\section*{Stationary densities of the ground-state functional}

Consider $N$ electrons on a line with the Hamiltonian $H=T+W+\sum_i v(x_i)$, where $T$ is the kinetic energy and $W$ a real, spin-independent pair interaction. Admitted potentials are real, continuous and bounded below. The levels are $E_0<E_1<\dots$, and $\Psi_k$ is an eigenstate of energy $E_k$ and density $n_k$. The constrained search defines
\begin{equation}
F[n]=\min_{\Psi\to n}\langle\Psi|T+W|\Psi\rangle,\qquad
E_v[n]=F[n]+\int v\,n\,dx ,
\label{eq:def}
\end{equation}
where the search runs over normalised antisymmetric wave functions of any spin with density $n$. We take two premises: the minimum is attained, by a wave function called a minimiser, and no eigenstate vanishes on a set of electron positions of positive measure.

\begin{quote}
\textbf{Predict.} Insert an excited density $n_k$ into $E_v$. Can the result exceed $E_k$?
\end{quote}

It cannot, because $\Psi_k$ is one of the candidates in the search. Since $E_v[n]$ is the expectation value of $H$ in a minimiser, the variational principle supplies a lower bound as well:
\begin{equation}
E_0\le E_v[n_k]\le E_k .
\label{eq:bound}
\end{equation}
The difference $E_k-E_v[n_k]$ equals $\langle\Psi_k|T+W|\Psi_k\rangle-F[n_k]$. It vanishes if and only if $\Psi_k$ minimises $\langle T+W\rangle$ at its own density.

To define stationarity, start from a minimiser $\Psi$ of $n$, normalise $\Psi+\epsilon\chi$ with real $\epsilon$, and call the resulting state $\Psi_\epsilon$ and its density $n_\epsilon$. The density $n$ is \emph{stationary} if it has a minimiser for which $g(\epsilon)=E_v[n_\epsilon]$ obeys $g'(0)=0$ for every $\chi$ of finite energy. By convention, $\chi$ is real when $\Psi$ is real, and when $\Psi$ is a one-electron orbital times a fixed spin state, $\chi$ has that same spin state.

\begin{quote}
\textbf{Predict.} Compare $g$ with $f(\epsilon)=\langle\Psi_\epsilon|H|\Psi_\epsilon\rangle$. What does $g'(0)=0$ imply for $\Psi$?
\end{quote}

By \eqref{eq:def}, $f\ge g$, and $f(0)=g(0)$. The two curves touch, so their slopes agree:
\begin{equation}
0=f'(0)=2\,\mathrm{Re}\,\langle\chi|H-E_v[n]|\Psi\rangle .
\label{eq:slope}
\end{equation}
As this holds for every allowed $\chi$, $H\Psi=E_v[n]\Psi$; the variations allowed by the convention suffice because $H$ is real and spin-independent. Every stationary density therefore belongs to an eigenstate, and $E_v$ returns its eigenvalue.

Now suppose that a stationary density with $E_v[n]>E_0$ were a ground-state density of an admitted potential $\tilde v$. All states with density $n$ have the same potential energy in $\tilde v$, so the minimiser $\Psi$ would be a ground state of $\tilde v$. Subtracting its two Schr\"odinger equations shows that $\sum_i[v(x_i)-\tilde v(x_i)]$ is constant wherever $\Psi\ne0$. By the second premise $v-\tilde v$ is constant, so $\Psi$ is a ground state of $v$, a contradiction. Stationary densities above the minimum are thus not ground-state $v$-representable. This statement, the bound \eqref{eq:bound} and the consequence of \eqref{eq:slope} are the Perdew--Levy results.

\section*{The scales of the oscillator}

From here on take $v=m\omega^2x^2/2$ and $W=0$, with electron mass $m$.

\begin{quote}
\textbf{Predict.} Can stiffening the well turn the inequality $E_v[n_k]\le E_k$ into an equality?
\end{quote}

The quantities $\hbar$, $m$ and $\omega$ have independent dimensions and form no dimensionless group. They fix one length and one energy,
\begin{equation}
\ell=\sqrt{\frac{\hbar}{m\omega}},\qquad \hbar\omega .
\label{eq:scales}
\end{equation}
The ratio $E_v[n_k]/E_k$ is then a pure number, the same for all $m$ and $\omega$, with no corrections and no crossover in either. Any regimes must come from parameters that describe the shape of the density. We now measure lengths in $\ell$, densities in $1/\ell$ and energies in $\hbar\omega$. The orbitals $\psi_j$ have energies $j+1/2$, and the lowest two are
\begin{equation}
\psi_0=\pi^{-1/4}e^{-x^2/2},\qquad \psi_1=\sqrt2\,x\,\psi_0 .
\end{equation}

\section*{One electron: equality at a saddle}

Writing a one-electron state as $\sqrt n\,e^{iS}$ splits its kinetic energy into
\begin{equation}
\langle T\rangle=T_{\mathrm W}[n]+\frac12\int n\,S'^2\,dx,\qquad
T_{\mathrm W}[n]=\frac18\int\frac{n'^2}{n}\,dx .
\label{eq:split}
\end{equation}
The second term is non-negative and vanishes for $\sqrt n$ itself, so $F=T_{\mathrm W}$, the von Weizs\"acker functional.

\begin{quote}
\textbf{Predict.} The function $\psi_1$ changes sign, while $|\psi_1|$ has the same density and does not. Which has the lower kinetic energy?
\end{quote}

Neither: their squared derivatives agree away from the node. Every real orbital is therefore a minimiser at its own density. For $n_1=\psi_1^2$ the kinetic and potential terms are each $3/4$, and $E_v[n_1]=3/2=E_1$. Along every real path at fixed spin state $g=f$, and $f'(0)=0$ because $\psi_1$ is an eigenstate. Hence $n_1$ is stationary.

To classify this point, mix in another orbital $\psi_j$ with weight $w$ between 0 and 1:
\begin{equation}
E_v\Big[\big(\sqrt{1-w}\,\psi_1+\sqrt w\,\psi_j\big)^2\Big]=\frac32+(j-1)\,w .
\label{eq:real}
\end{equation}
Since $w=\epsilon^2/(1+\epsilon^2)$, the change is of second order in $\epsilon$. It is negative for $j=0$ and positive for $j\ge2$, so $n_1$ is a saddle. For $j=0$ the node survives and moves to $x=-a$, where
\begin{equation}
a=\sqrt{\frac{w}{2(1-w)}} .
\label{eq:a}
\end{equation}

\section*{Filling the node}

Mix the two densities instead of the two amplitudes:
\begin{equation}
\rho_w=(1-w)\psi_1^2+w\,\psi_0^2=2(1-w)(x^2+a^2)\,\psi_0^2 .
\label{eq:rho}
\end{equation}
The node is now filled over a half-width of order $a$. The complex state $\Phi_w=\sqrt{1-w}\,\psi_1+i\sqrt w\,\psi_0$ has this density and the mean energy $3/2-w$. Its phase obeys $\tan S=a/x$, so $S'=-a/(x^2+a^2)$. With $\mathcal E(w)=E_v[\rho_w]$, equation \eqref{eq:split} gives
\begin{equation}
\mathcal E(w)=\frac32-w-\Delta(w),\qquad
\Delta=\frac w2\int_{-\infty}^{\infty}\frac{\psi_0^2}{x^2+a^2}\,dx .
\label{eq:energy}
\end{equation}
The deficit $\Delta$ is the kinetic energy that the search removes by discarding the phase. The integral of $e^{-x^2}/(x^2+a^2)$ over the line is $(\pi/a)\,e^{a^2}\mathrm{erfc}\,a$, whence
\begin{equation}
\Delta(w)=\sqrt{\frac{\pi w(1-w)}{2}}\;e^{a^2}\,\mathrm{erfc}\,a .
\label{eq:delta}
\end{equation}

\subsection*{Small $w$}

\begin{quote}
\textbf{Predict.} The density changes linearly in $w$. With what power of $w$ does the energy change? Estimate $n$ and $S'$ inside the filled node.
\end{quote}

There $n\sim w$ and $|S'|\sim1/a$ over a length $a$, so $\Delta\sim w/a\sim\sqrt w$. For the coefficients, use
\begin{equation}
e^{a^2}\mathrm{erfc}\,a=1-\frac{2a}{\sqrt\pi}+a^2-\frac{4a^3}{3\sqrt\pi}+O(a^4).
\end{equation}
In \eqref{eq:delta} the even powers give $\sqrt{\pi w/2}\,[1+O(w^2)]$, because $\sqrt{1-w}\,(1+a^2)=1+O(w^2)$. The odd powers give $-w-w^2/3+O(w^3)$. The linear term cancels in \eqref{eq:energy}, leaving
\begin{equation}
\mathcal E=\frac32-\sqrt{\frac{\pi w}{2}}+\frac{w^2}{3}+O(w^{5/2}).
\label{eq:small}
\end{equation}
The slope in $w$ diverges at $n_1$. Along the complex path $\psi_1+i\epsilon\psi_0$ the energy has a cusp, $3/2-\sqrt{\pi/2}\,|\epsilon|$ to leading order. The convention of real variations at fixed spin state thus matters: $n_1$ is stationary when its node is moved, but not when its node is filled.

\subsection*{Small $u=1-w$}

\begin{quote}
\textbf{Predict.} Near the ground state, $\Phi_w$ has the energy $1/2+u$. How much of the term $u$ survives in $\mathcal E$?
\end{quote}

Here $a$ is large. Expand $1/(x^2+a^2)$ in \eqref{eq:energy} through the term $x^4/a^6$; the remainder is bounded by $x^6/a^8$. The moments of $\psi_0^2$ are $\langle x^2\rangle=1/2$ and $\langle x^4\rangle=3/4$, and $1/(2a^2)=u/(1-u)$. Therefore
\begin{equation}
\Delta=u\Big[1-\frac1{2a^2}+\frac{3}{4a^4}+O(a^{-6})\Big]=u-u^2+2u^3+O(u^4),
\end{equation}
and
\begin{equation}
\mathcal E=\frac12+u^2-2u^3+O(u^4).
\label{eq:large}
\end{equation}
None of the linear term survives: the ground-state density is a quadratic minimum along this path.

\subsection*{The crossover}

The two expansions proceed in $a$ and in $1/a$, so the crossover lies at $a=1$, or $w=2/3$, where the width of the filled node reaches the oscillator length. The density changes shape at the same point. Its curvature at the origin is proportional to $1-a^2$; for $a<1$ it has two maxima, at $x=\pm\sqrt{1-a^2}$, which merge at $a=1$.

The energy $\mathcal E(w)=E_v[\rho_w]$, in units of $\hbar\omega$, is plotted against $w$ together with the truncated expansions \eqref{eq:small} and \eqref{eq:large} and the mean energy $3/2-w$ of $\Phi_w$, which lies above it by the deficit $\Delta$. It leaves $3/2$ with infinite slope and flattens quadratically onto $1/2$. Each expansion follows it at its own end, and at the crossover $w=2/3$ they miss it on opposite sides by nearly equal amounts.

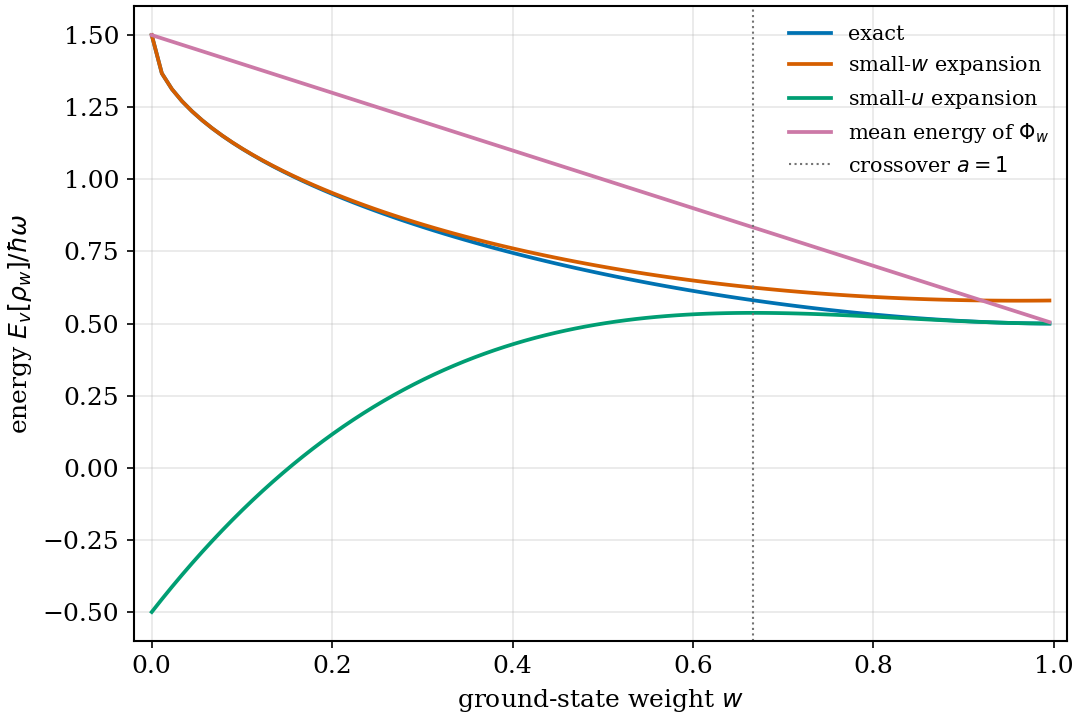

\section*{The potential behind the density}

\begin{quote}
\textbf{Predict.} For $0<w<1$ the orbital $\phi=\sqrt{\rho_w}$ has no node, so it is the ground state of some potential. What must happen to that potential as $w\to0$?
\end{quote}

Invert the Schr\"odinger equation, choosing the additive constant so that the eigenvalue is $3/2$. With $\phi\propto\sqrt{x^2+a^2}\,e^{-x^2/2}$,
\begin{equation}
v_w=\frac32+\frac{\phi''}{2\phi}
=\frac{x^2}{2}+\frac{a^2}{x^2+a^2}+\frac{a^2}{2(x^2+a^2)^2}.
\label{eq:pot}
\end{equation}
The last two terms form a barrier, whose height and area are
\begin{equation}
v_w(0)=1+\frac1{2a^2}=\frac1w,\qquad
\int\Big(v_w-\frac{x^2}{2}\Big)dx=\pi a+\frac{\pi}{4a}.
\label{eq:barrier}
\end{equation}
The two contributions to the area cross at $a=1/2$, or $w=1/3$.

For large $a$ at fixed $x$, the barrier is $1+(1/2-x^2)/a^2+O(a^{-4})$. Up to a constant, $v_w$ is then an oscillator with the softened frequency $1-2u+O(u^2)$.

For small $a$ the barrier vanishes at each fixed $x\ne0$, while its area diverges as $\pi/(4a)$, with relative correction $4a^2$. Its height diverges too, so $v_w$ has no limit among the admitted potentials. The stationary density $n_1$ is a limit of ground-state densities and yet, by the Perdew--Levy results, is not one itself.

\section*{Stretching the density}

Replace $\rho_w(x)$ by $\lambda\rho_w(\lambda x)$ with $\lambda>0$. The kinetic term scales as $\lambda^2$ and the potential term as $\lambda^{-2}$. In $\Phi_w$ the cross terms vanish by parity, so the virial theorem for $\psi_0$ and $\psi_1$ makes both energies equal to $U=3/4-w/2$. The search lowers the kinetic one by $\Delta$:
\begin{equation}
\mathcal E(w,\lambda)=\lambda^2(U-\Delta)+\frac{U}{\lambda^2}.
\label{eq:dilate}
\end{equation}

\begin{quote}
\textbf{Predict.} Does the functional favour compressing $\rho_w$ or spreading it?
\end{quote}

The slope at $\lambda=1$ is $-2\Delta$, so compression lowers the energy for $0<w<1$. The two terms balance, and their sum is least, at
\begin{equation}
\lambda_*=\Big(1-\frac{\Delta}{U}\Big)^{-1/4},\qquad
\mathcal E(w,\lambda_*)=2\sqrt{U(U-\Delta)} .
\label{eq:lambda}
\end{equation}
For $\lambda\ll\lambda_*$ the energy is $U/\lambda^2$, with relative correction $(\lambda/\lambda_*)^4$. For $\lambda\gg\lambda_*$ it is $\lambda^2(U-\Delta)$, with relative correction $(\lambda_*/\lambda)^4$. Inserting the two limits of $\Delta$ gives $\lambda_*=1+\frac13\sqrt{\pi w/2}+O(w)$ and $\lambda_*=1+u+O(u^2)$. At both stationary densities the crossover returns to $\lambda=1$.

\section*{Two electrons: a strict inequality}

Two non-interacting electrons have the levels $1,2,3,\dots$ In the first excited level one electron occupies $\psi_0$ and the other $\psi_1$, so the density is $\psi_0^2+\psi_1^2=2\rho_{1/2}$.

\begin{quote}
\textbf{Predict.} This is the density of an eigenstate that can be chosen real. Does $E_v$ return the eigenvalue 2?
\end{quote}

The Cauchy--Schwarz inequality, applied to $n'$, gives $\langle T\rangle\ge T_{\mathrm W}[n]$ for any $N$. The singlet with both electrons in $\sqrt{\rho_{1/2}}$ attains this bound. Because $T_{\mathrm W}[2n]=2T_{\mathrm W}[n]$,
\begin{equation}
E_v[2\rho_{1/2}]=2\,\mathcal E(1/2)
=2-\sqrt{\frac{\pi e}{2}}\;\mathrm{erfc}\frac{1}{\sqrt2}=1.344.
\label{eq:two}
\end{equation}
The upper bound in \eqref{eq:bound} is strict, so the excited state is not a minimiser. The value lies between 1 and 2 and is no eigenvalue, so by \eqref{eq:slope} the density is not stationary. Nothing then forbids it to be a ground-state density, and it is one: that of two electrons in $v_{1/2}$.

\section*{Numbers for a model semiconductor well}

Model the motion across a parabolic semiconductor well with an assumed effective mass $m=0.2\,m_e$ and an assumed level spacing $\hbar\omega=20$ meV. Equation \eqref{eq:scales} gives $\ell=4.36$ nm. For one electron the minimum of $E_v$ is $10$ meV and the saddle lies at $30$ meV. The table lists the model's energy from \eqref{eq:energy} and \eqref{eq:delta}, the two truncated expansions, and the barrier height from \eqref{eq:barrier}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$w$ & $a\ell$ (nm) & $\mathcal E$ (meV) & Eq.~\eqref{eq:small} (meV) & Eq.~\eqref{eq:large} (meV) & $v_w(0)$ (eV)\\
\hline
$0.01$ & $0.310$ & $27.49$ & $27.49$ & $-9.21$ & $2$\\
$0.1$ & $1.03$ & $22.13$ & $22.14$ & $-2.96$ & $0.200$\\
$1/2$ & $3.09$ & $13.44$ & $13.94$ & $10.00$ & $0.0400$\\
$2/3$ & $4.36$ & $11.61$ & $12.50$ & $10.74$ & $0.0300$\\
$0.9$ & $9.26$ & $10.17$ & $11.62$ & $10.16$ & $0.0222$\\
\hline
\end{tabular}
\end{center}

The small-$w$ form is the closer one in the first three rows and the small-$u$ form in the last. At the crossover $w=2/3$ they miss in opposite directions by nearly equal amounts, $0.882$ meV and $0.873$ meV. At $w=0.01$, moving the node according to \eqref{eq:real} lowers the energy by $0.200$ meV, whereas filling it lowers the energy by $2.51$ meV.

For two electrons the first excited level lies at $40$ meV, and the functional assigns its density $26.9$ meV, a deficit of $13.1$ meV. Compression by $\lambda_*=1.31$ lowers the value further, to $23.5$ meV, still above the ground-state energy of $20$ meV.

\begin{quote}
\textbf{Predict.} Which of these numbers change if $\omega$ is quadrupled at fixed $m$?
\end{quote}

By \eqref{eq:scales}, every energy is multiplied by four and every length is halved. The crossovers at $w=1/3$, $w=2/3$ and $\lambda_*$ stay where they are, and the two-electron deficit remains the fraction $0.328$ of the excited-state energy.